# Absolute potential of the hydrogen electrode, inferred from silver data

## Statement

**Definitions.** The absolute potential $E_\mathrm{abs}$ of an electrode is the work, divided by the elementary charge $e>0$, that takes an electron from the Fermi level of the metal M to rest in vacuum just outside the solution S. "Just outside" means beyond the reach of image forces, where the electrostatic potential equals the outer potential $\psi$. If the free face of the metal has work function $\Phi$,

$$E_\mathrm{abs}=\frac{\Phi}{e}+\psi_\mathrm M-\psi_\mathrm S .\tag{1}$$

**Cycle.** Let X stand for ½H₂(g) or Ag(s), and let X ⇌ X⁺ + e⁻ be in equilibrium with all species in their standard states. Then, with $F=N_\mathrm A e$,

$$F E^\circ_\mathrm{abs}=\Delta G_\mathrm{at}+\Delta G_\mathrm{ion}+\alpha^\circ .\tag{2}$$

Here $\Delta G_\mathrm{at}$ forms one mole of gaseous atoms from X, and $\Delta G_\mathrm{ion}$ ionises them. A free electron at rest at zero potential counts as zero Gibbs energy. The real solvation energy $\alpha^\circ$ belongs to the transfer of one mole of X⁺ from the ideal gas at standard pressure, just outside the solution, to its standard state inside. It includes the work of crossing the solution's surface.

For hydrogen, write $U=E^\circ_\mathrm{abs}$. The right side of (2) then contains no property of the metal, so $U$ is the same for every inert metal in this equilibrium. An electrode at potential $E$ against the standard hydrogen electrode (SHE) has

$$E_\mathrm{abs}=U+E,\qquad E_\mathrm F=-e(U+E),\tag{3}$$

where $E_\mathrm F$ is counted from vacuum just outside the solution.

**Inverse problem.** Given are $n$ readings $y_i=\psi_\mathrm M-\psi_\mathrm S$ on silver at potentials $E_i$, and the terms of the silver cycle. The unknowns are $U$ and $\alpha^\circ(\mathrm H^+)$. Two estimates of $U$ are

$$U_1=\frac{\Phi}{e}+\frac1n\sum_i(y_i-E_i),\qquad U_2=\frac{[\Delta G_\mathrm{at}+\Delta G_\mathrm{ion}+\alpha^\circ]_\mathrm{Ag}}{F}-E^\circ_\mathrm{Ag}.\tag{4}$$

With standard errors $\sigma_1,\sigma_2$, the unbiased linear combination of least variance is

$$U=\lambda U_1+(1-\lambda)U_2,\quad \lambda=\frac{\sigma_2^2}{\sigma_1^2+\sigma_2^2},\quad \sigma_U^2=\frac{\sigma_1^2\sigma_2^2}{\sigma_1^2+\sigma_2^2},\tag{5}$$

and the proton's real solvation energy follows as

$$\alpha^\circ(\mathrm H^+)=FU-[\Delta G_\mathrm{at}+\Delta G_\mathrm{ion}]_\mathrm H .\tag{6}$$

**Premises.** Each $E_i$ refers to an SHE in the same solution as the silver. All solutions have the same surface potential. The $E_i$ and $E^\circ_\mathrm{Ag}$ carry no error; the other errors are independent and have zero mean.

## Data

The work function of the Ag(100) face is 4.36 eV (compiled value, Patra 2017). It is taken to hold for the free face at 298.15 K, with an assumed standard error $\sigma_\Phi$ of 0.03 eV. All other data below were made for this exercise and rounded as readings are.

| $E_i$ / V | $y_i$ / V |
|---:|---:|
| 0.62 | 0.71 |
| 0.68 | 0.75 |
| 0.74 | 0.84 |
| 0.80 | 0.87 |

Each $y_i$ has standard error $\sigma_y$ = 0.02 V. The standard potential of Ag⁺/Ag is set to 0.80 V.

| Term, in kJ/mol | Silver | Hydrogen |
|---|---:|---:|
| $\Delta G_\mathrm{at}$ | 246 | 203 |
| $\Delta G_\mathrm{ion}$ | 733 | 1314 |
| $\alpha^\circ$ | −472 | sought |

Each gas-phase term has standard error $\sigma_g$ = 1 kJ/mol, and $\alpha^\circ(\mathrm{Ag}^+)$ has $\sigma_\alpha$ = 2 kJ/mol.

## Proof

**Equation (1).** Per mole, the electrochemical potential of electrons in the metal is $\tilde\mu_e=-N_\mathrm A\Phi-F\psi_\mathrm M$. An electron at rest just outside the solution has $-F\psi_\mathrm S$. The difference, final minus initial, is $N_\mathrm A\Phi+F(\psi_\mathrm M-\psi_\mathrm S)$; division by $F$ gives (1). Hence also $\tilde\mu_e=-F(E_\mathrm{abs}+\psi_\mathrm S)$.

**Equation (2).** In solution, the ion has electrochemical potential $G^\circ(\mathrm X^+,\mathrm g)+\alpha^\circ+F\psi_\mathrm S$. Equilibrium therefore requires

$$G^\circ(\mathrm X)=G^\circ(\mathrm X^+,\mathrm g)+\alpha^\circ+F\psi_\mathrm S-F(E^\circ_\mathrm{abs}+\psi_\mathrm S).$$

The outer potential cancels. Since $G^\circ(\mathrm X^+,\mathrm g)-G^\circ(\mathrm X)=\Delta G_\mathrm{at}+\Delta G_\mathrm{ion}$, equation (2) follows.

**Equations (3), (4) and (6).** A cell potential measured between leads of one metal obeys $FE=\tilde\mu_e(\mathrm{SHE})-\tilde\mu_e(\mathrm M)$. With a common $\psi_\mathrm S$ this equals $F(E_\mathrm{abs}-U)$, which is (3). Inserting (1) gives

$$y_i=E_i+U-\Phi/e ,$$

a line of unit slope, whose mean yields $U_1$. Equation (2) for silver, with $E^\circ_\mathrm{abs}=U+E^\circ_\mathrm{Ag}$, yields $U_2$. Equation (2) for hydrogen, solved for $\alpha^\circ$, is (6).

**Errors and equation (5).** The single estimates $u_i=\Phi/e+y_i-E_i$ share the error of $\Phi$. Consider $\sum_i c_iu_i+(1-\lambda)U_2$ with $\sum_i c_i=\lambda$, which is unbiased. Its variance is

$$\lambda^2\frac{\sigma_\Phi^2}{e^2}+\sigma_y^2\sum_i c_i^2+(1-\lambda)^2\sigma_2^2 .$$

By the Cauchy–Schwarz inequality $\sum_i c_i^2\ge\lambda^2/n$, with equality for equal $c_i$. The readings thus enter through their plain mean, and

$$\sigma_1^2=\frac{\sigma_\Phi^2}{e^2}+\frac{\sigma_y^2}{n},\qquad \sigma_2^2=\frac{2\sigma_g^2+\sigma_\alpha^2}{F^2}.$$

More readings reduce the second part of $\sigma_1^2$ and leave the first unchanged. Setting the derivative of $\lambda^2\sigma_1^2+(1-\lambda)^2\sigma_2^2$ to zero gives $\lambda$ in (5). The second derivative is positive, so this is the minimum, and substitution gives $\sigma_U^2$. The hydrogen terms in (6) are independent of $U$, hence

$$\sigma^2[\alpha^\circ(\mathrm H^+)]=F^2\sigma_U^2+2\sigma_g^2 .$$

## Inference from the data

**Slope.** A least-squares line with free slope $b$ tests the relation between $y_i$ and $E_i$. With $\bar E$ the mean potential and $S=\sum_i(E_i-\bar E)^2$,

$$b=\frac1S\sum_i(E_i-\bar E)\,y_i,\qquad \sigma_b=\frac{\sigma_y}{\sqrt S}.$$

The data give $b$ = 0.95 with $\sigma_b$ = 0.15, so unit slope lies within one standard error.

**Electrical estimate.** The mean of $y_i-E_i$ is 0.0825 V. Adding $\Phi/e$ gives $U_1$ = 4.4425 V, with $\sigma_1$ = 0.032 V.

**Silver cycle.** The three silver terms sum to 507 kJ/mol, or 5.2547 V after division by $F$. Subtracting $E^\circ_\mathrm{Ag}$ gives $U_2$ = 4.4547 V, with $\sigma_2$ = 0.025 V.

**Consistency.** The estimates differ by 0.012 V. Their errors are independent, so the standard error of the difference is $\sqrt{\sigma_1^2+\sigma_2^2}$ = 0.041 V. The silver cycle and the electrical readings agree within this error.

The four readings scatter about two parallel lines of unit slope, of which the one from the silver cycle lies 0.012 V above the one from the electrical estimate. The lines are $\psi_\mathrm M-\psi_\mathrm S=E+U-\Phi/e$ with $U=U_2$ and $U=U_1$, drawn against $E$ at fixed $\Phi$ = 4.36 eV.

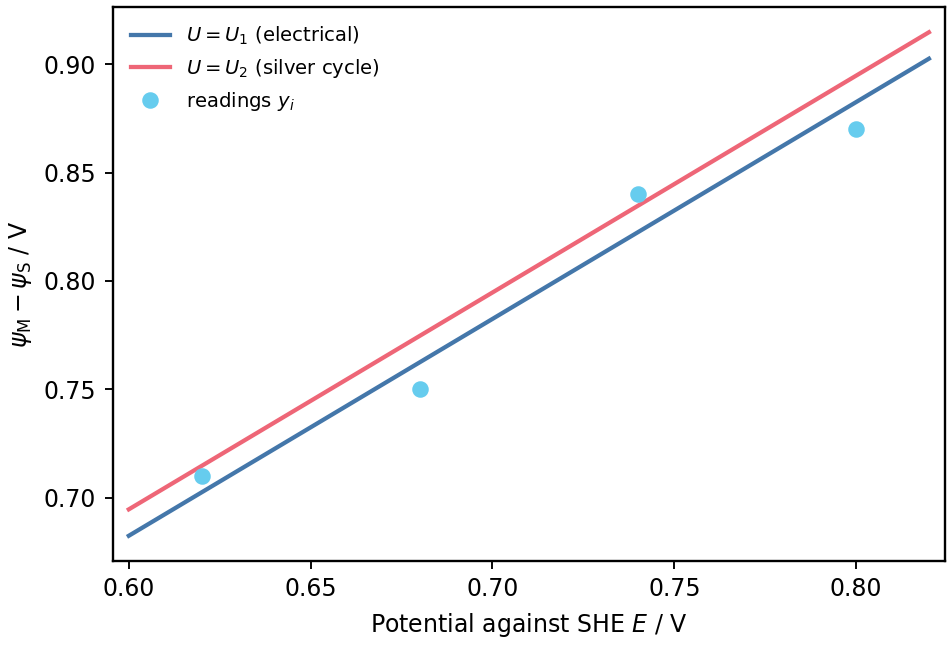

**Parameters.** The weight is $\lambda$ = 0.39, and (5) gives

$$U=(4.45\pm0.02)\ \mathrm V .$$

From (6),

$$\alpha^\circ(\mathrm H^+)=(-1087.6\pm2.4)\ \mathrm{kJ/mol}.$$

An error $\delta\Phi$ shifts $U$ by $\lambda\,\delta\Phi/e$ and $\alpha^\circ(\mathrm H^+)$ by $F\lambda\,\delta\Phi/e$. For $\delta\Phi=\sigma_\Phi$ the latter shift is 1.1 kJ/mol.

By (3), the Fermi level of the standard silver electrode in this data set is -5.25 eV from vacuum just outside the solution. Its standard error is $e\sigma_U$, because $E^\circ_\mathrm{Ag}$ was taken without error. These values belong to the exercise's data set and its assumed work-function error.